Appendix: Period and tilt of a copper grating with pitch walking, from its diffracted beam

Problem

A target of parallel copper lines lies in air. Pitch walking makes its gaps alternate between two widths, so the true period P holds two lines and equals 2p, where p is the mean (nominal) pitch. The plane of incidence is perpendicular to the lines. The wavelength in air is λ = 405 nm, with a standard error σ_λ = 0.1 nm.

Besides the specular beam, one further reflected beam is found, on the source side of the normal. Its angle φ and the angle of incidence θ are both read from the instrument's normal and counted positive toward the source. The following readings were made for this exercise and rounded as data are:

Setting 1: θ₁ = 70.00°, φ₁ = 18.48°
Setting 2: θ₂ = 45.00°, φ₂ = 33.21°

The errors of φ₁ and φ₂ are independent, with standard deviation σ = 0.01°. The target may be tilted about the line direction by an unknown angle ε, the same in both settings, which adds ε to every reading: the true angles are θ + ε and φ + ε. Apart from this tilt the values of θ are taken as free of error. Every order that can propagate is taken to be strong enough to be seen.

Find p, ε and their standard errors. Would the target reflect the specular order alone at setting 1 if its gaps were equal?

Which order is seen

For true angles, periodicity fixes the sines of the reflected orders, counted positive on the specular side:

s_m = sin θ + mλ/P, m = 0, ±1, ±2, …

An order propagates if |s_m| < 1. No property of copper enters these directions.

A beam on the source side has s_m < 0, hence m < 0. If it were m = −2 or lower, s₋₁ would lie between s₀ and s_m, and order −1 would appear as a second extra beam. The single extra beam is therefore m = −1, and

sin θ + sin φ = λ/P.

Solution for tilt and pitch

With the tilt included, each setting i gives

sin(θ_i + ε) + sin(φ_i + ε) = κ, κ = λ/P.

Define A_i = sin θ_i + sin φ_i and B_i = cos θ_i + cos φ_i from the readings. The addition theorem turns the condition into

A_i cos ε + B_i sin ε = κ.

Subtracting the two settings eliminates κ:

tan ε = (A₂ − A₁)/(B₁ − B₂).

The readings give ε = 0.42°. Then κ = A₁ cos ε + B₁ sin ε = 1.2661, so P = λ/κ = 319.9 nm and p = P/2 = 159.9 nm.

Setting ε = 0 would give P = 322.3 nm from setting 1 and 322.8 nm from setting 2. These two values differ less from each other than either differs from the solution with tilt, so their closeness does not show that the tilt is absent.

The two curves cross at a shallow angle, at ε = 0.42° and P = 319.9 nm, where both settings agree. Each curve shows the period λ/[sin(θ_i + ε) + sin(φ_i + ε)] that one setting alone would give for a trial tilt ε, with its readings and λ = 405 nm held fixed.

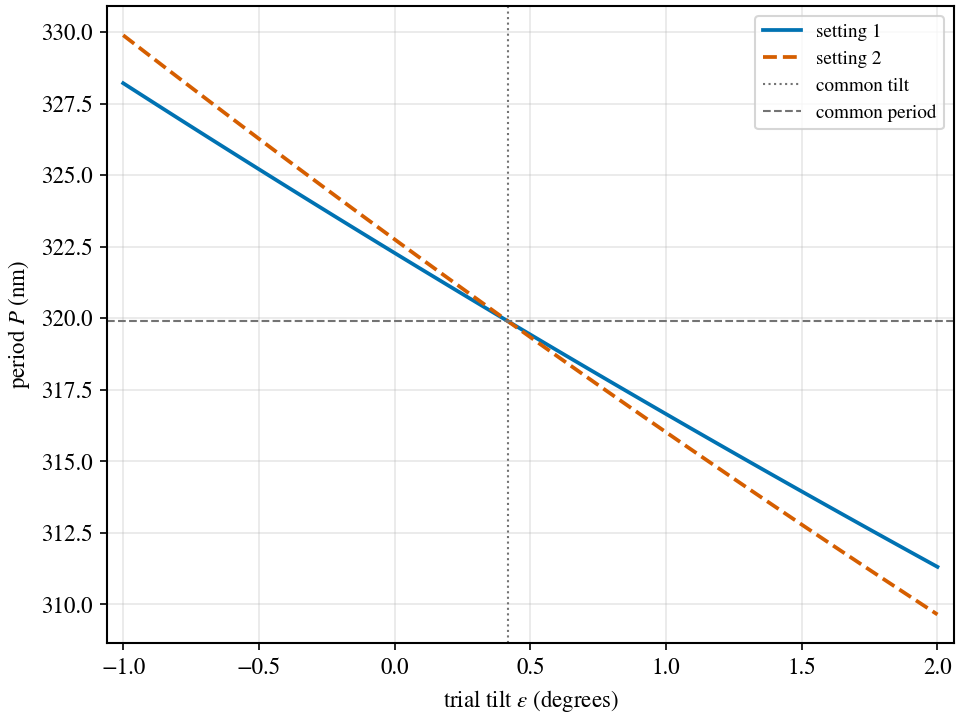

How the errors carry through

Let c_i = cos(φ_i + ε) and b_i = cos(θ_i + ε) + cos(φ_i + ε). To first order, a change of the readings obeys

c_i dφ_i + b_i dε = dκ.

Solving the two equations gives

dε = (c₁ dφ₁ − c₂ dφ₂)/(b₂ − b₁),
dκ = (b₂c₁ dφ₁ − b₁c₂ dφ₂)/(b₂ − b₁).

Since P = λ/κ, dP/P = dλ/λ − dκ/κ. For independent errors, with σ in radians in the second line,

σ_ε = σ √(c₁² + c₂²)/|b₂ − b₁|,
(σ_P/P)² = (σ_λ/λ)² + σ²(b₂²c₁² + b₁²c₂²)/[κ²(b₂ − b₁)²].

Here b₂ − b₁ = 0.253. The results are σ_ε = 0.05° and σ_P = 0.32 nm. The pitch carries half the latter, σ_p = 0.16 nm.

The difference b₂ − b₁ is the lever that separates tilt from period. It vanishes if setting 2 merely exchanges the two angles of setting 1, because both conditions are then the same equation.

The specular-only limit

Order −1 of a grating with period P is cut off if sin θ − λ/P < −1. All lower orders are then cut off too, and so are the positive ones, since s₁ > 1 + 2 sin θ. For equal gaps the period is p, and for alternating gaps it is 2p. The specular order is thus the sole propagating one if

p < λ/(1 + sin θ) for equal gaps,
p < λ/[2(1 + sin θ)] with pitch walking.

At the corrected incidence θ₁ + ε the limits are 208.5 nm and 104.3 nm. The inferred p lies between them, more than ten σ_p from each. With equal gaps the target would reflect the specular order alone; pitch walking opens order −1.

The same verdict follows from the true angles without λ. Inserting p = λ/[2(sin θ + sin φ)] into the first limit gives

sin θ + 2 sin φ > 1,

and the left side is 1.59 at setting 1.